GATE CHARGING VOLTAGE FROM A NON-UNIFORM PLASMA POTENTIAL

An insulated gate takes its potential from the plasma directly above it. The conducting substrate takes a single potential from the plasma over the whole wafer. When the plasma potential varies across the wafer, the two can differ, and any difference appears across the gate insulator.

Premises and conventions

The electron temperature Te is expressed in volts: Te = k_B T/e, where T is the electron temperature in kelvin, k_B the Boltzmann constant and e > 0 the elementary charge. The electron mass is m. Potentials share one arbitrary zero. Vp(r) is the plasma potential at the sheath edge above position r on the wafer. Angle brackets denote the average over the wafer area A:

<f> = (1/A) ∫ f(r) dA.

The derivation uses these premises.

1. The sheath is steady and collisionless. Electrons moving towards the wafer at the sheath edge have the velocity distribution of a Maxwellian with density n and temperature Te, both the same at every r.
2. Positive ions are singly charged and arrive with a flux Γi that is the same at every r and independent of the surface potential. 
3. Negative ions do not reach the surface, every arriving electron and positive ion is collected, and the surface emits no charge.
4. The lateral variation of Vp is imposed on the plasma. It is not tied to the density by a Boltzmann relation.
5. Each gate electrode is small enough for Vp to be constant over it, and no current passes through its insulator.
6. The substrate is an equipotential at Vsub. It touches the plasma through exposed areas that occupy the same fraction of the surface everywhere on the wafer, and it has no other current path.
7. The flat-band voltage and the band bending in the substrate are zero, so the whole gate-to-substrate voltage lies across the insulator.

The sign convention is Vox(r) = Vg(r) − Vsub, where Vg is the gate potential. A positive Vox means a gate positive with respect to the substrate.

Step 1: the electron flux to a surface

Consider a surface at potential V ≤ Vp(r). An electron with velocity v towards the surface reaches it if its kinetic energy along that direction exceeds the barrier:

m v²/2 ≥ e(Vp − V), or v ≥ v0 = √(2e(Vp − V)/m).

The one-dimensional Maxwellian is

f(v) = √(m/(2π e Te)) exp(−m v²/(2e Te)).

The flux that reaches the surface is therefore

Γe = n ∫ v f(v) dv, taken from v0 to ∞.

Since v exp(−m v²/(2e Te)) is the derivative of −(e Te/m) exp(−m v²/(2e Te)), the integral gives

Γe = Γ0 exp((V − Vp)/Te), with Γ0 = n √(e Te/(2π m)).   (1)

Counting current from the plasma into the surface as positive, the current density is

J(V, r) = e [Γi − Γ0 exp((V − Vp(r))/Te)].   (2)

Step 2: the gate potential

By premise 5 the gate has no path for a steady current, so J(Vg, r) = 0. Equation (2) then gives

exp((Vg − Vp)/Te) = Γi/Γ0.

Define Λ = ln(Γ0/Γi), and take Γ0 > Γi, so that Λ > 0. Then

Vg(r) = Vp(r) − Λ Te.   (3)

The gate follows the local plasma potential at a fixed distance below it. This satisfies Vg ≤ Vp, as equation (1) requires. The collecting area of the gate multiplies both fluxes and cancels, so it does not affect Vg.

Step 3: the substrate potential

The substrate can receive a net current at one place and lose it at another. Only the sum over its exposed areas must vanish. By premise 6 these areas sample the wafer evenly, so the condition is <J(Vsub, r)> = 0. Because Γi, Γ0, Te and Vsub do not depend on r, they can be taken outside the average:

Γi = Γ0 exp(Vsub/Te) <exp(−Vp/Te)>.

Taking the logarithm and solving for Vsub gives

Vsub = −Λ Te − Te ln<exp(−Vp/Te)>.   (4)

Step 4: the charging voltage

Subtracting (4) from (3) cancels Λ Te:

Vox(r) = Vp(r) + Te ln<exp(−Vp/Te)>.   (5)

Adding a constant C to Vp adds C to the first term and −C to the second, so Vox does not depend on the zero of potential. A uniform Vp gives Vox = 0 everywhere. The ion mass and the plasma density enter through Λ alone and have dropped out.

Equation (1) was used for the substrate under the condition Vsub ≤ Vp(r). From (3), Vp − Vsub = Vox + Λ Te, so the condition reads

Vox(r) ≥ −Λ Te at every r.   (6)

Step 5: the sign of the area average

Dividing (5) by −Te and exponentiating gives

exp(−Vox(r)/Te) = exp(−Vp(r)/Te) / <exp(−Vp/Te)>.

The area average of the right-hand side is 1. Hence

<exp(−Vox/Te)> = 1.   (7)

The convex function exp(−x) lies on or above its tangent at x = 0, so exp(−x) ≥ 1 − x, with equality at x = 0 alone. Setting x = Vox/Te and averaging,

1 = <exp(−Vox/Te)> ≥ 1 − <Vox>/Te,

and therefore

<Vox> ≥ 0.   (8)

Equality requires Vox = 0 over the whole wafer, apart from regions of zero area. The average is thus positive for any plasma potential that varies over a finite area.

Equation (7) also shows that a non-uniform wafer carries both polarities. If exp(−Vox/Te) is not 1 everywhere but averages to 1, it exceeds 1 in some regions and is below 1 in others. Vox is negative in the former and positive in the latter.

The same equation limits the negative voltage. Suppose Vox ≤ −v, with v > 0, over a fraction a of the wafer area. That fraction alone contributes at least a exp(v/Te) to the average in (7), and the rest contributes a non-negative amount. Therefore a exp(v/Te) ≤ 1, or v ≤ Te ln(1/a).

Step 6: small variations

Write Vp = <Vp> + δ(r), so that <δ> = 0, and let σ² = <δ²>. If |δ| is small compared with Te everywhere, then

<exp(−δ/Te)> = 1 + σ²/(2Te²) + terms of third order in δ/Te.

Using ln(1 + x) = x + terms of order x², equation (5) becomes

Vox(r) = δ(r) + σ²/(2Te) + terms of order δ³/Te².   (9)

To first order the gate voltage is the local departure of Vp from its mean. The positive average in (8) first appears at second order, where <Vox> = σ²/(2Te).

Step 7: what the uniform density contributes

Let the density n(r) now vary, while Te and the ion speed stay uniform and both fluxes are proportional to n(r). Their ratio, and hence Λ and equation (3), are unchanged. The substrate balance acquires the weight n(r):

<n> = exp(Λ) exp(Vsub/Te) <n exp(−Vp/Te)>.

Solving for Vsub and subtracting it from (3) gives

Vox(r) = Vp(r) + Te ln(<n exp(−Vp/Te)>/<n>).   (10)

For uniform n this is (5). If premise 4 is replaced by a Boltzmann relation along the sheath edge, n ∝ exp(Vp/Te), the product n exp(−Vp/Te) is constant and (10) becomes

Vox(r) = Vp(r) − Te ln<exp(Vp/Te)>.

Then <exp(Vox/Te)> = 1, and the inequality exp(x) ≥ 1 + x gives <Vox> ≤ 0. The sign in (8) therefore depends on the premise of uniform density.

Numerical illustration: a 300 mm wafer in an HBr plasma

Take a wafer of diameter 300 mm in an inductively coupled HBr plasma with Te = 3 V. The model assumes a plasma potential that is highest at the centre and falls parabolically to the edge at radius R:

Vp(r) = V0 − ΔV (r/R)², with an assumed drop ΔV = 6 V.

With u = (r/R)², the area element of a ring is dA = 2πr dr = πR² du, so the area average is an integral over u from 0 to 1. Let b = ΔV/Te = 2. Then

<exp(−Vp/Te)> = exp(−V0/Te) ∫ exp(bu) du = exp(−V0/Te) (exp(b) − 1)/b,

and equation (5) becomes

Vox(r) = Te ln((exp(b) − 1)/b) − ΔV (r/R)².

At the centre this gives Vox = 3.48 V, and at the edge Vox = −2.52 V. The voltage changes sign where the two terms cancel, at

r = R √(Vox(0)/ΔV) = 114 mm.

Since <u> = 1/2, the area average is

<Vox> = Te ln((exp(b) − 1)/b) − ΔV/2 = Te ln(2 sinh(b/2)/b) = 0.484 V,

which is positive, as (8) requires.

ΔV, the potential drop from centre to edge, is varied in the figure at fixed Te = 3 V, and the charging voltage is shown at the centre, at the edge and as the area average, together with the first-order term δ of (9) at the centre and edge. The first-order lines are symmetric about zero, whereas the full voltages at both positions lie above them by the same amount, <Vox>, which grows with ΔV.

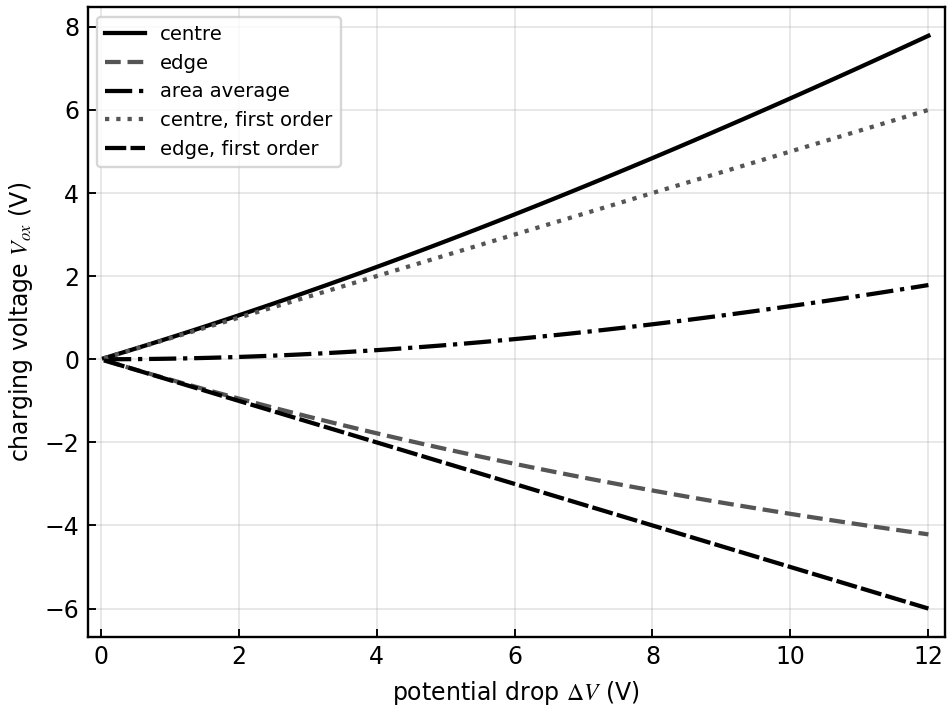

Condition (6) needs a value of Λ. Assume that the positive ions are HBr⁺ with mass M = 80.91 amu, that ion and electron densities are equal at the sheath edge, and that the ions enter the sheath at the speed √(e Te/M). Then

Λ = ln(Γ0/Γi) = (1/2) ln(M/(2π m)) = 5.03.

The smallest potential difference between plasma and substrate occurs at the wafer edge, where it is Λ Te + Vox(R) = 12.6 V. It is positive, so the substrate repels electrons everywhere and the solution is consistent with its premises.

For an assumed gate oxide thickness of 10 nm, the oxide field Vox/thickness is 0.348 V/nm at the centre, directed from gate to substrate. At the edge its magnitude is 0.252 V/nm, directed from substrate to gate.